Single-shot work from a finite number of copies

Under thermal operations, the extractable work and the work of formation per copy tend to one common value if the number n of copies goes to infinity at a fixed error ε with 0 < ε < 1/2. Here n is kept finite. At each "Predict", settle on an answer before reading on.

1. Premises

A system has finitely many states i with energies Eᵢ, degenerate states being counted one by one. A bath at temperature T defines β = 1/(k_BT), Z = Σᵢ e^(−βEᵢ) and the Gibbs weights γᵢ = e^(−βEᵢ)/Z. All states considered are diagonal in this energy basis, so a state is a list p of probabilities. Logarithms are natural.

A thermal operation adds a bath of any size in its Gibbs state, applies a unitary that commutes with the sum of the uncoupled Hamiltonians, and discards the bath. Limits of such operations are allowed.

Put the states in β-order, that is, in order of decreasing pᵢ/γᵢ. Starting from the origin, draw for each state a segment of width γᵢ and height pᵢ. The slopes decrease, so the resulting curve L_p(x) is concave, and it ends at (1, 1). The thermo-majorisation theorem states that a thermal operation takes p to q if and only if L_p(x) ≥ L_q(x) for all x.

Work is stored in a battery with two levels, 0 and W ≥ 0. The joint Gibbs weights are γᵢ with the battery low and γᵢe^(−βW) with the battery high. Their common normalisation rescales all curves alike and is dropped. An error ε is tolerated, with 0 ≤ ε < 1/2.

2. Work from the curve

Predict: what happens to the curve of a state when the battery is high instead of low?

The heights stay and every width is multiplied by e^(−βW). The rising part is compressed horizontally, and the unoccupied joint states add a flat part at height 1.

For extraction, the battery starts low and must end high with probability 1 − ε. Replacing the system by a thermal copy is a thermal operation, so the system may be taken to end in γ. The final curve then has a single corner, at (e^(−βW), 1 − ε). The initial curve is concave and has the same end points, so it lies nowhere below the final one if and only if it passes on or above that corner. The largest work is therefore

W_ext = −k_BT ln x_ε,   (1)

where x_ε is the smallest x with L_p(x) = 1 − ε.

For formation, the system starts in γ with the battery high. It must end, with the battery low, in a state q with ½Σᵢ|qᵢ − pᵢ| ≤ ε. The initial curve rises to height 1 with slope λ = e^(βW), so the condition is qᵢ ≤ λγᵢ for every i. Probability that p holds above these ceilings has to be moved, and there is room for it elsewhere because Σᵢλγᵢ ≥ 1. With (y)₊ denoting the larger of y and 0,

W_form = k_BT ln λ, for the smallest λ ≥ 1 with Σᵢ(pᵢ − λγᵢ)₊ ≤ ε.   (2)

The support of p is the set of states with pᵢ > 0. At ε = 0, equations (1) and (2) become

W_ext = −k_BT ln[Σ_support e^(−βEᵢ)/Z],
W_form = k_BT ln maxᵢ(pᵢZe^(βEᵢ)).   (3)

3. Where the number of copies enters

Take n distinguishable, non-interacting copies, each independently in the state p. They are processed together, with one battery and one error ε for the whole batch. A state of the batch is a string of n single-copy labels.

Predict: at ε = 0, does increasing n bring the two works per copy together?

It does not. The Gibbs weight of the support and the largest ratio pᵢ/γᵢ are both raised to the power n, so (3) gives the same works per copy for every n. From here on, fix ε > 0.

On the support define sᵢ = ln(pᵢ/γᵢ), with mean and variance

D = Σᵢ pᵢsᵢ,   V = Σᵢ pᵢ(sᵢ − D)².

D is the relative entropy D(p‖γ). Assume V > 0, which implies p ≠ γ and hence D > 0. Let S be the sum of the sᵢ along a string, a random variable with mean nD and variance nV. The β-order is the order of decreasing S, and a string of probability P has Gibbs weight Pe^(−S).

For extraction, let t be the value of S at which the curve reaches the height 1 − ε:

Pr(S > t) < 1 − ε ≤ Pr(S ≥ t).   (4)

The part of the curve up to x_ε carries probability 1 − ε, all of it with S ≥ t. For any a > 0, at least 1 − ε − Pr(S > t + a) of that probability also has S ≤ t + a. Converting probability into width with the factor e^(−S) gives

e^(−t−a)[1 − ε − Pr(S > t + a)] ≤ x_ε ≤ e^(−t).   (5)

For formation, write u = βW_form. The sum in (2) is the mean of (1 − e^(u−S))₊. At u = 0 this mean tends to 1 with growing n, because D > 0. For large n the smallest λ thus exceeds 1 and makes the mean equal to ε. The averaged quantity vanishes for S ≤ u, is below 1 everywhere, and exceeds 1 − e^(−a) for S > u + a. Hence

(1 − e^(−a)) Pr(S > u + a) ≤ ε ≤ Pr(S > u).   (6)

Predict: which property of S makes both works per copy equal in the limit?

By the law of large numbers, S/n lies within any fixed δ > 0 of D with probability tending to 1. Put a = nδ and let δ be arbitrarily small. Then (4), (5) and (6) force t/n, −(ln x_ε)/n and u/n to tend to D, so both works per copy tend to k_BT D.

This is the step that uses infinitely many copies: it replaces the distribution of S/n by a single point. At finite n that distribution has the standard deviation √(V/n).

4. The first correction

Predict: which side of the distribution of S sets each work?

By (4), extraction gives up the strings of lowest S, with total probability ε, so t lies in the lower tail. By (6), formation trims the strings of highest S, so u is set by the upper tail.

To locate the tails, let φ(ξ) = e^(−ξ²/2)/√(2π) and let Q(ξ) be the integral of φ from ξ to infinity. Define z by Q(z) = ε, so that z > 0 and Q(−z) = 1 − ε. The terms of S are independent, identically distributed and bounded, with V > 0, so the Berry–Esseen theorem applies:

|Pr(S > y) − Q(ξ(y))| ≤ κ/√n,   ξ(y) = (y − nD)/√(nV).   (7)

The constant κ is independent of n and y, and the same bound holds for Pr(S ≥ y).

Take extraction first. By (4) and (7), Q(ξ(t)) differs from 1 − ε by at most κ/√n. The slope of Q at −z is −φ(z), which is not zero, so ξ(t) = −z + O(1/√n) and

t = nD − z√(nV) + O(1).

Raising t by a fixed a lowers Q by aφ(z)/√(nV) + O(1/n). Using (7) once more, the square bracket in (5) is at least

aφ(z)/√(nV) − 2κ/√n + O(1/n).

The choice a = 3κ√V/φ(z) makes this κ/√n + O(1/n). The logarithm of (5) then gives

t ≤ βW_ext ≤ t + ½ ln n + O(1).

Predict: which choice of a in (6) makes the factor 1 − e^(−a) differ from 1 by an amount of the same order as the error in (7)?

The choice is a = ½ ln n, for which e^(−a) = 1/√n. The left inequality of (6) becomes Pr(S > u + a) ≤ ε + O(1/√n), and (7) turns it into

u ≥ nD + z√(nV) − ½ ln n − O(1).

The right inequality of (6) gives Q(ξ(u)) ≥ ε − κ/√n, and so

u ≤ nD + z√(nV) + O(1).

Both works are now enclosed in intervals of length O(ln n) in units of k_BT. Dividing by n gives the result:

W_ext/n = k_BT[D − z√(V/n) + O((ln n)/n)],
W_form/n = k_BT[D + z√(V/n) + O((ln n)/n)].   (8)

It holds as n grows, for independent energy-diagonal copies with finitely many states, V > 0, a bath of unrestricted size and a fixed ε between 0 and 1/2. The constants in the remainders depend on p, γ and ε.

The first correction lowers the yield and raises the cost by the same amount. Relative to the limit k_BT D, its size is

η = z√V/(D√n).   (9)

For the whole batch, W_form − W_ext has the leading term 2z k_BT√(nV), which grows with n although the difference per copy vanishes.

5. Size for a rotor at 10 K

A rigid linear rotor stands in for the lowest rotational levels of CO. Its levels are E_J = BJ(J + 1), each with 2·J + 1 states. The model keeps J = 0 to 3 and has an assumed rotational constant B/(hc) = 2 cm⁻¹, so all numbers below are the model's.

At T = 10 K one has k_BT = 0.862 meV, βB = 0.288 and Z = 3.80. The total Gibbs weights of the two lowest levels are

g₀ = 1/Z = 0.263,   g₁ = 3e^(−2βB)/Z = 0.444.

Prepare each rotor with probability f = 0.2 spread evenly over the three states of J = 1, and the rest in J = 0. Then s takes two values,

s₀ = ln[(1 − f)/g₀] = 1.11,   s₁ = ln(f/g₁) = −0.798,

and J = 0 comes first in the β-order. The difference of the two values is

Δ = s₀ − s₁ = ln[3(1 − f)/f] − 2βB = 1.91.

It follows that D = s₀ − fΔ = 0.730 and V = f(1 − f)Δ² = 0.583.

At zero error, (3) gives a yield of −k_BT ln(g₀ + g₁) = 0.298 meV and a cost of k_BT s₀ = 0.958 meV per rotor. The common limit lies between them, at k_BT D = 0.629 meV.

Now allow ε = 0.05, for which z = 1.64. The first correction per rotor is

k_BT z√(V/n) = (1.08 meV)/√n.

By (9) this is 17 percent of the limit at n = 100 and 5.7 percent at n = 900. Bringing η down to 0.01 takes n ≈ 3.0 × 10⁴ rotors.

Predict: would keeping levels above J = 3, unoccupied in p, change the correction?

They would increase Z, which adds the same amount to s₀, s₁ and D. Since Z cancels from Δ, the variance V and the correction in meV would stay the same, while the ratio η would decrease.

6. The remainder for this rotor

With two values of s, equations (1) and (2) reduce to finite sums. The strings with k rotors in J = 1 have Sₖ = ns₀ − kΔ and total probability

Pₖ = C(n, k) fᵏ(1 − f)ⁿ⁻ᵏ,

where C(n, k) is the binomial coefficient. The β-order is the order of increasing k. Let m be the first k at which the accumulated probability reaches 1 − ε. The curve is linear within that group, so

x_ε = Σ_(k<m) Pₖe^(−Sₖ) + (1 − ε − Σ_(k<m) Pₖ)e^(−Sₘ).   (10)

In (2), the groups that contribute are those with Sₖ > ln λ. If r is the last of them, solving for λ gives

λ = (Σ_(k≤r) Pₖ − ε)/(Σ_(k≤r) Pₖe^(−Sₖ)),   (11)

with r fixed by Sᵣ₊₁ ≤ ln λ < Sᵣ. The table lists the works per rotor in meV, from these sums and from (8) without its remainder.

n      yield by (10)    yield by (8)    cost by (11)    cost by (8)
100    0.552            0.520           0.726           0.737
400    0.584            0.575           0.680           0.683
900    0.597            0.593           0.663           0.665

Predict: how does the remainder, as a fraction of the first correction, behave for large n?

By (8) the fraction is O((ln n)/√n) and tends to zero. In the three rows it is 29, 18 and 13 percent for the yield, and 10, 4.4 and 4.0 percent for the cost. In each row the summed value lies between the estimate (8) and the limit of 0.629 meV, and the remainder for the whole batch is smaller than k_BT ln n. At n = 900, forming the rotors still costs 0.0662 meV per rotor more than they yield, against 0.0722 meV from the first correction alone.

The first correction in (8) places cost and yield symmetrically about the limit k_BT D, at a distance that shrinks as 1/√n. The figure shows both estimates per rotor against n for T = 10 K, f = 0.2 and ε = 0.05, with the sums (10) and (11) from the table as points. The points lie between the curves and the limit and approach the curves as n grows, the cost lying closer to its estimate than the yield.

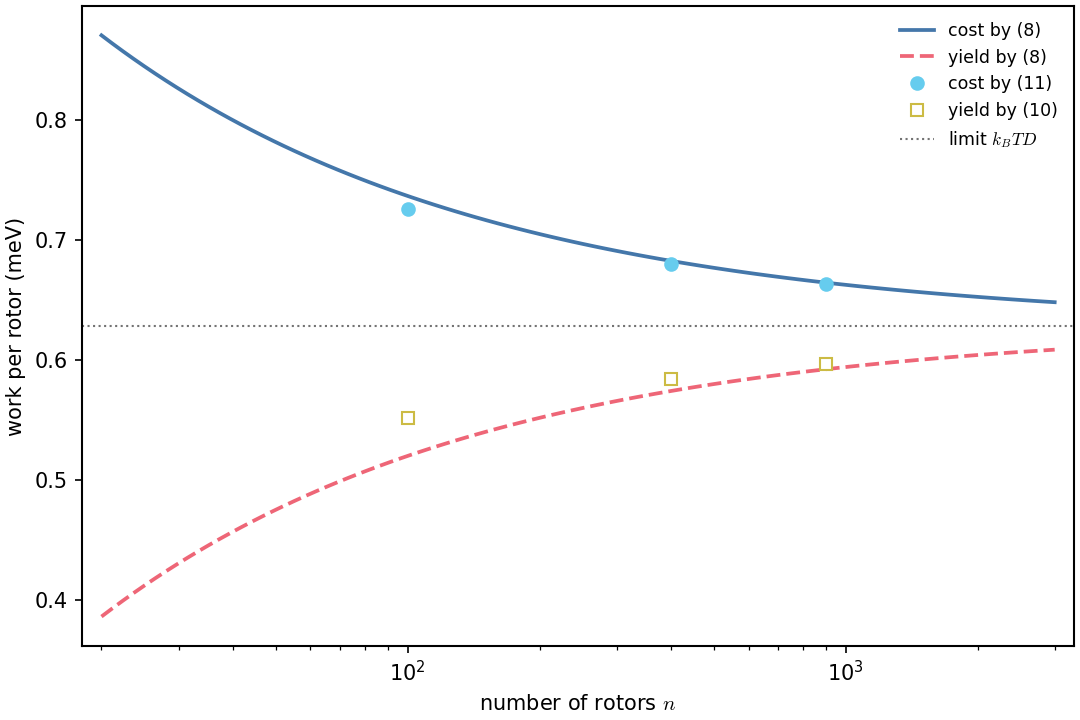

